\section*{Graded SiGe on Si: thickness and Ge content from three reflectivities}

I want the thickness and the peak composition of a graded silicon--germanium layer from its specular X-ray reflectivity. The model has pure silicon at the surface, a germanium content that rises linearly with depth, and an abrupt return to the silicon substrate.

\subsection*{Data}

The readings below are made for this exercise. They are reflectivities computed from the amplitude of first order in the electron density, for sharp boundaries and no absorption, divided by the sharp-substrate value $R_F$. They carry independent random errors of standard deviation $\sigma=$ 0.01 and are rounded accordingly.

\begin{center}
\begin{tabular}{ccc}
reading & $q$ (nm$^{-1}$) & $y=R/R_F$ \\
1 & 2.4 & 1.67 \\
2 & 3.2 & 1.14 \\
3 & 2.0 & 0.51
\end{tabular}
\end{center}

A deposition record, also made for the exercise, puts the thickness between 6 and 7 nm. I solve with readings 1 and 2 and keep reading 3 as a check.

\subsection*{Master formula}

I let $z$ increase into the sample and use the time factor $e^{-i\omega t}$. The density $\rho(z)$ is laterally uniform, zero above the surface and $\rho_s$ deep in the substrate. With $q=2k$, where $k$ is the normal wave number in vacuum, and $r_e$ the classical electron radius, an s-polarised wave obeys
\begin{equation}
\psi''+k^2\psi=V\psi,\qquad V(z)=4\pi r_e\,\rho(z).
\end{equation}
The outgoing Green function is $e^{ik|z-z'|}/(2ik)$. Putting the incident wave $e^{ikz}$ on the right-hand side gives the first-order reflected amplitude
\begin{equation}
r=\frac{1}{2ik}\int V e^{2ikz}\,dz=\frac{4\pi r_e}{iq}\int\rho\,e^{iqz}\,dz .
\end{equation}
I insert $e^{-\epsilon z}$ to remove the boundary term deep in the substrate, integrate by parts and let $\epsilon\to0^+$:
\begin{equation}
r=\frac{4\pi r_e}{q^2}\int\frac{d\rho}{dz}\,e^{iqz}\,dz .
\end{equation}
For a sharp substrate the integral is $\rho_s$. With $q_c^2=16\pi r_e\rho_s$ this gives $R_F=(q_c/2q)^4$, the limit of the Fresnel reflectivity for $q\gg q_c$. Hence
\begin{equation}
\frac{R(q)}{R_F(q)}=\left|\frac{1}{\rho_s}\int\frac{d\rho}{dz}\,e^{iqz}\,dz\right|^2 .
\end{equation}
The first-order step needs $q\gg q_c$, and it also needs the phase that refraction adds across the layer to be small. I return to that phase at the end.

\subsection*{The graded layer}

Let $\rho/\rho_s=1+\gamma z/d$ for $0<z<d$ and $1$ for $z>d$. The derivative has a delta function of weight 1 at the surface, a constant $\gamma/d$ inside the layer and a delta function of weight $-\gamma$ at $z=d$. With $x=qd$ the normalised integral is
\begin{equation}
F=1+\gamma\,\frac{e^{ix}-1}{ix}-\gamma e^{ix}.
\end{equation}
Its squared modulus is
\begin{equation}
y=1-2\gamma P(x)+\gamma^2N(x),
\end{equation}
\begin{equation}
P=\cos x-\frac{\sin x}{x},\qquad
N=1-\frac{2\sin x}{x}+\frac{2(1-\cos x)}{x^2}.
\end{equation}

\subsection*{Inversion}

$N$ is the squared modulus of $e^{ix}-(e^{ix}-1)/(ix)$, so $N\ge(1-2/x)^2>0$ for $x>2$, which holds over the whole thickness interval. Reading 1 exceeds 1. The two roots of its quadratic in $\gamma$ therefore have a negative product, and the positive one is
\begin{equation}
\gamma(d)=\frac{P_1+\sqrt{P_1^2+N_1(y_1-1)}}{N_1},
\end{equation}
with $P_1$ and $N_1$ taken at $x=q_1d$. I put this $\gamma(d)$ into the expression for reading 2 and get one equation for $d$. Its left-hand side,
\begin{equation}
h(d)=1-2\gamma(d)P(q_2d)+\gamma(d)^2N(q_2d)=y_2,
\end{equation}
has a positive slope at the point of the interval where a numerical search finds the slope smallest. So $h$ rises throughout and crosses $y_2$ once. The solution is $d=$ 6.3954 nm and $\gamma=$ 0.3029.

\subsection*{How the data errors carry through}

For small errors I linearise $y_i(\gamma,d)$. Writing $a_i=\partial y_i/\partial\gamma$ and $b_i=\partial y_i/\partial d$,
\begin{equation}
a_i=-2P+2\gamma N,\qquad b_i=q_i\left(-2\gamma P'+\gamma^2N'\right),
\end{equation}
\begin{equation}
P'=-\sin x-\frac{\cos x}{x}+\frac{\sin x}{x^2},\qquad
N'=-\frac{2\cos x}{x}+\frac{4\sin x}{x^2}-\frac{4(1-\cos x)}{x^3},
\end{equation}
all at $x=q_id$. Inverting the two linear equations with $\Delta=a_1b_2-a_2b_1$ gives
\begin{equation}
\delta\gamma=\frac{b_2\,\delta y_1-b_1\,\delta y_2}{\Delta},\qquad
\delta d=\frac{a_1\,\delta y_2-a_2\,\delta y_1}{\Delta}.
\end{equation}
The errors are independent with equal $\sigma$, so the variances add:
\begin{equation}
\sigma_\gamma=\frac{\sigma}{|\Delta|}\sqrt{b_1^2+b_2^2},\qquad
\sigma_d=\frac{\sigma}{|\Delta|}\sqrt{a_1^2+a_2^2}.
\end{equation}

\begin{center}
\begin{tabular}{cccc}
reading & $a_i$ & $b_i$ (nm$^{-1}$) & used for \\
1 & 2.51 & 0.448 & solution \\
2 & 0.737 & 1.93 & solution \\
3 & −1.33 & 0.333 & check
\end{tabular}
\end{center}

Reading 1 has the larger $a_i$ of the solving pair and mainly fixes $\gamma$; reading 2 has the larger $b_i$ and mainly fixes $d$. The standard errors are $\sigma_\gamma=$ 0.0044 and $\sigma_d=$ 0.0058 nm.

\subsection*{Check with reading 3}

The inferred pair predicts $y_3=$ 0.509. Since $\delta\gamma$ and $\delta d$ share the same data errors, I propagate them together:
\begin{equation}
\delta y_3=\frac{a_3b_2-b_3a_2}{\Delta}\,\delta y_1+\frac{b_3a_1-a_3b_1}{\Delta}\,\delta y_2 .
\end{equation}
Adding the variance of reading 3 itself gives a standard error of 0.012 for the difference between prediction and reading. The actual difference is 0.0014, which lies within it.

The curve climbs steeply through reading 2, whereas readings 1 and 3 lie close to a maximum and a minimum. Plotted is the first-order $R/R_F$ of the graded layer against $q$, with $d=$ 6.3954 nm and $\gamma=$ 0.3029 held at the solution. Reading 3, which had no part in finding these two values, falls on the curve to within its error.

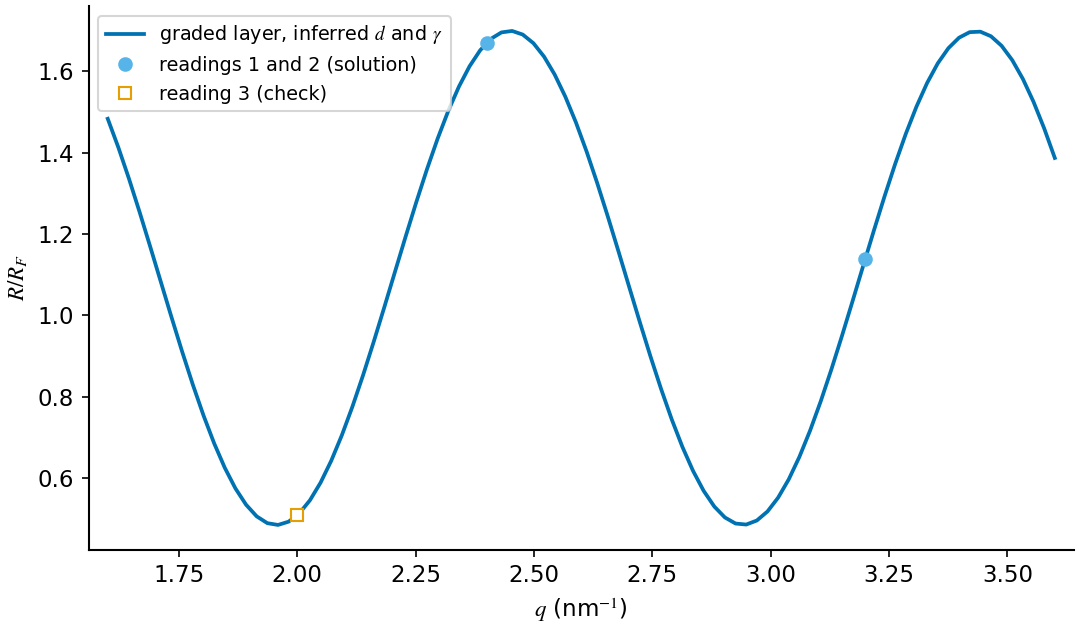

\subsection*{From density to composition}

I assume that the layer has the same number of atoms per volume as the substrate and that every electron scatters as a free one. With 14 electrons per silicon atom and 32 per germanium atom, the peak germanium fraction is
\begin{equation}
x_{\rm Ge}=\gamma\,\frac{Z_{\rm Si}}{Z_{\rm Ge}-Z_{\rm Si}} .
\end{equation}
This gives $x_{\rm Ge}=$ 0.236 with a standard error of 0.0034 from the data. Both numbers belong to the model with equal atomic density.

\subsection*{What refraction would do to the same inversion}

My readings are computed from the first-order amplitude, so the results above need no refraction correction. For a curve that contains refraction, I take the local wave number inside the smooth layer. The phase across it becomes
\begin{equation}
\int_0^d\sqrt{q^2-q_c^2\rho/\rho_s}\;dz\simeq qd-\frac{q_c^2d}{2q}\left(1+\frac{\gamma}{2}\right)
\end{equation}
to first order in $q_c^2$. Spreading this lag evenly over the depth and keeping its effect on the phase alone, I find that it acts at $q_i$ like a thickness reduced by
\begin{equation}
\lambda_i=\frac{q_c^2d}{2q_i^2}\left(1+\frac{\gamma}{2}\right).
\end{equation}
The readings then change by $\delta y_i=-b_i\lambda_i$, and the inverse relations above give
\begin{equation}
\delta d=-\frac{a_1b_2\lambda_2-a_2b_1\lambda_1}{\Delta}.
\end{equation}
For an assumed $q_c=$ 0.32 nm$^{-1}$ the inferred thickness would come out low by 0.035 nm. That exceeds $\sigma_d$, so with such a curve I would have to restore the refraction phase before quoting $d$ to its statistical error.